DEPTH OF CARBON SUPPLY DURING LINEAR COOLING

LECTURER: A metal foil holds dissolved carbon at uniform concentration c₀. At t = 0 the hydrocarbon feed stops and the foil cools as T = T₀ − qt, with q > 0. Carbon that reaches a face joins the film there and stays. We want the depth from which that carbon comes.

Our premises are a foil temperature that is uniform in depth, and a diffusion coefficient D = D₀ exp(−E/kT) that does not depend on concentration. E is the activation energy per atom, k is the Boltzmann constant, T is absolute temperature, and x is depth below the face.

PROBLEM 1. Remove the changing diffusion coefficient from the diffusion equation.

STUDENT: D changes at every moment. Doesn't that rule out the constant-D solutions?

LECTURER: It changes in time but not in depth, and that saves them.

Solution. The diffusion equation reads

  ∂c/∂t = D(T(t)) ∂²c/∂x².

Define a new clock, the diffusion integral

  Θ(t) = ∫₀ᵗ D(T(t′)) dt′.

Since dΘ/dt = D, the chain rule gives ∂c/∂t = D ∂c/∂Θ. Dividing by D leaves

  ∂c/∂Θ = ∂²c/∂x².

This is diffusion with unit coefficient. Every constant-D solution carries over when Dt is replaced by Θ. Because dt = −dT/q, cooling from T₀ to T₁ gives

  Θ = (1/q) ∫ D(T) dT, taken from T₁ to T₀.

STUDENT: So Θ is an area, and √Θ is a length.

LECTURER: Yes. The cooling programme enters through Θ alone.

PROBLEM 2. Evaluate Θ for cooling from T₀ to T₁, then for complete cooling with E much larger than kT₀.

STUDENT: I would multiply D(T₀) by the cooling time.

LECTURER: D falls throughout the cooling, so that product is too large. Let us find what replaces the cooling time.

Solution. Differentiate T²D(T):

  d(T²D)/dT = (E/k + 2T) D.

Integrate from T₁ to T₀ and call the left side A:

  A = D(T₀)T₀² − D(T₁)T₁² = ∫ (E/k + 2T) D dT.

The bracket lies between E/k + 2T₁ and E/k + 2T₀, and the integral of D is qΘ. Therefore

  kA / [q(E + 2kT₀)] < Θ < kA / [q(E + 2kT₁)].

For complete cooling, continue the same law for D down to T₁ → 0. Then D(T₁)T₁² → 0, and

  kT₀²D(T₀) / [q(E + 2kT₀)] < Θ < kT₀²D(T₀) / (qE).

The two bounds differ by the factor 1 + 2kT₀/E, which tends to 1 as kT₀/E → 0. In that limit

  Θ ≈ D(T₀) kT₀² / (Eq).

STUDENT: Where did the cooling time go?

LECTURER: Complete cooling lasts T₀/q. The factor multiplying D(T₀) is kT₀²/(Eq), which is T₀/q times the small ratio kT₀/E. Diffusion is concentrated in the first part of the cooling.

STUDENT: And if I ask halfway through how much diffusion remains?

LECTURER: Put the current temperature in place of T₀. The derivation holds from any starting temperature.

PROBLEM 3. A carbon atom starts at depth x in a half-space whose face captures every arriving atom. Find its chance of capture by clock reading Θ, and the total amount captured per area.

STUDENT: Isn't √Θ just dimensional analysis? Why should it mean "the depth the carbon came from"?

LECTURER: The capture chance answers that.

Solution. The probability density of finding the atom, still uncaptured, at depth y is

  G = {exp[−(x−y)²/(4Θ)] − exp[−(x+y)²/(4Θ)]} / √(4πΘ).

Each term solves the diffusion equation. The difference vanishes at y = 0, as capture requires, and for Θ → 0 it becomes a unit peak at y = x.

Integrate over y from 0 to ∞. The first term gives ½[1 + erf(x/(2√Θ))] and the second gives ½[1 − erf(x/(2√Θ))]. Their difference is the survival chance, so the capture chance is

  P(x) = 1 − erf(x/(2√Θ)) = erfc(x/(2√Θ)).

At x = √Θ this equals 0.480. The amount captured per area is

  M = c₀ ∫₀^∞ P(x) dx = 2c₀ √(Θ/π),

because the integral of erfc(s) from 0 to ∞ is 1/√π and x = 2s√Θ.

STUDENT: P has a tail. How deep must I go to account for most of M?

LECTURER: Set x = z√Θ. The share of M that started shallower than this is

  F(z) = (√π/2) ∫₀ᶻ erfc(s/2) ds = 1 − exp(−z²/4) + (√π/2) z erfc(z/2).

Solving F = 9/10 gives z = 1.93. Nine tenths of the captured carbon therefore started within 1.93 √Θ of the face. That is the sense in which the supply depth is of order √Θ. With Problem 2, for complete cooling and E much larger than kT₀,

  supply depth ~ √[D(T₀) kT₀² / (Eq)].

The capture chance P and the share F of the captured carbon that started shallower are plotted against the starting depth in units of √Θ, for the half-space with full capture. P falls smoothly, so the supply has no sharp edge. At the marked depth, where F reaches 9/10, an atom still has a capture chance of 0.17.

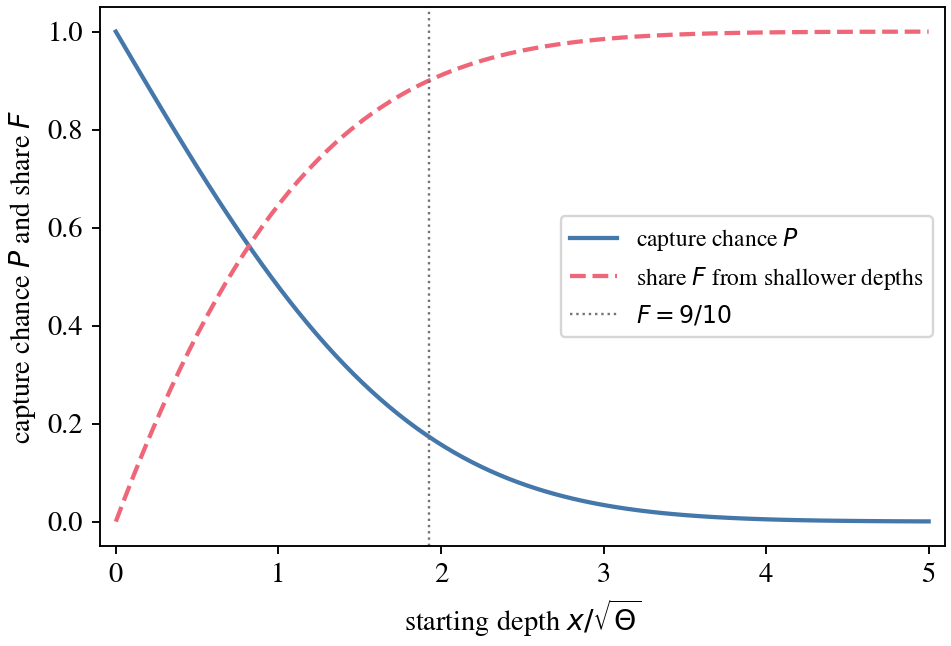

STUDENT: Full capture means zero concentration at the face. What if some carbon remains dissolved there?

LECTURER: Let the face concentration lie anywhere between 0 and c₀. By the maximum principle for the diffusion equation, the concentration inside is then nowhere below its full-capture value. More carbon stays in the metal, so 2c₀√(Θ/π) is an upper bound on the supply.

PROBLEM 4. An iron foil of thickness L = 200 µm cools at q = 10 K/s from T₀ = 1400 K to T₁ = 1200 K. Take it to be face-centred cubic throughout this interval. Use the assumed model parameters D₀ = 0.2 cm²/s, E = 1.5 eV and c₀ = 10²⁰ cm⁻³. Find the supply depth and bound the carbon delivered to each face.

STUDENT: The formula runs down to zero temperature, but this problem stops at T₁.

LECTURER: So we compute the estimate first, then the integral over the stated interval.

Solution. The expansion parameter is kT₀/E = 0.0804. At the start of cooling,

  D(T₀) = 79.7 µm²/s,
  kT₀²/(Eq) = 11.3 s.

Their product is 897 µm², so the complete-cooling estimate is

  √[D(T₀) kT₀²/(Eq)] = 30.0 µm.

For the interval from T₀ to T₁, the bounds of Problem 2 give

  701.2 µm² < Θ < 715.4 µm².

Numerical integration of D gives Θ = 706.0 µm², hence

  √Θ = 26.6 µm.

STUDENT: The estimate is larger.

LECTURER: By a factor of 1.13. There are two causes, and both act in the same direction. The estimate includes diffusion below T₁, and it drops the positive term 2kT beside E.

STUDENT: A foil has two faces. Your capture chance was for a half-space.

LECTURER: Compare the paths. An atom that would reach one face in the half-space is lost to that face if it touches the other face first. From there it would still have to cross the full thickness L, and the chance of that is at most

  erfc(L/(2√Θ)) = 1.0 × 10⁻⁷.

The second face changes each capture chance by no more than this. Since it can only take carbon away from the first, the half-space value of M remains an upper bound for each face:

  M ≤ 2c₀√(Θ/π) = 3.00 × 10¹⁷ cm⁻².

In the half-space solution, nine tenths of the captured carbon starts within 51.2 µm of the face, which is less than half the foil thickness.

STUDENT: And if I want to draw on carbon from twice the depth?

LECTURER: With T₀ and T₁ fixed, Θ is proportional to 1/q, so √Θ is proportional to 1/√q. Cool four times more slowly, at 2.50 K/s, and √Θ becomes 53.1 µm. These lengths belong to the model with the assumed D₀ and E.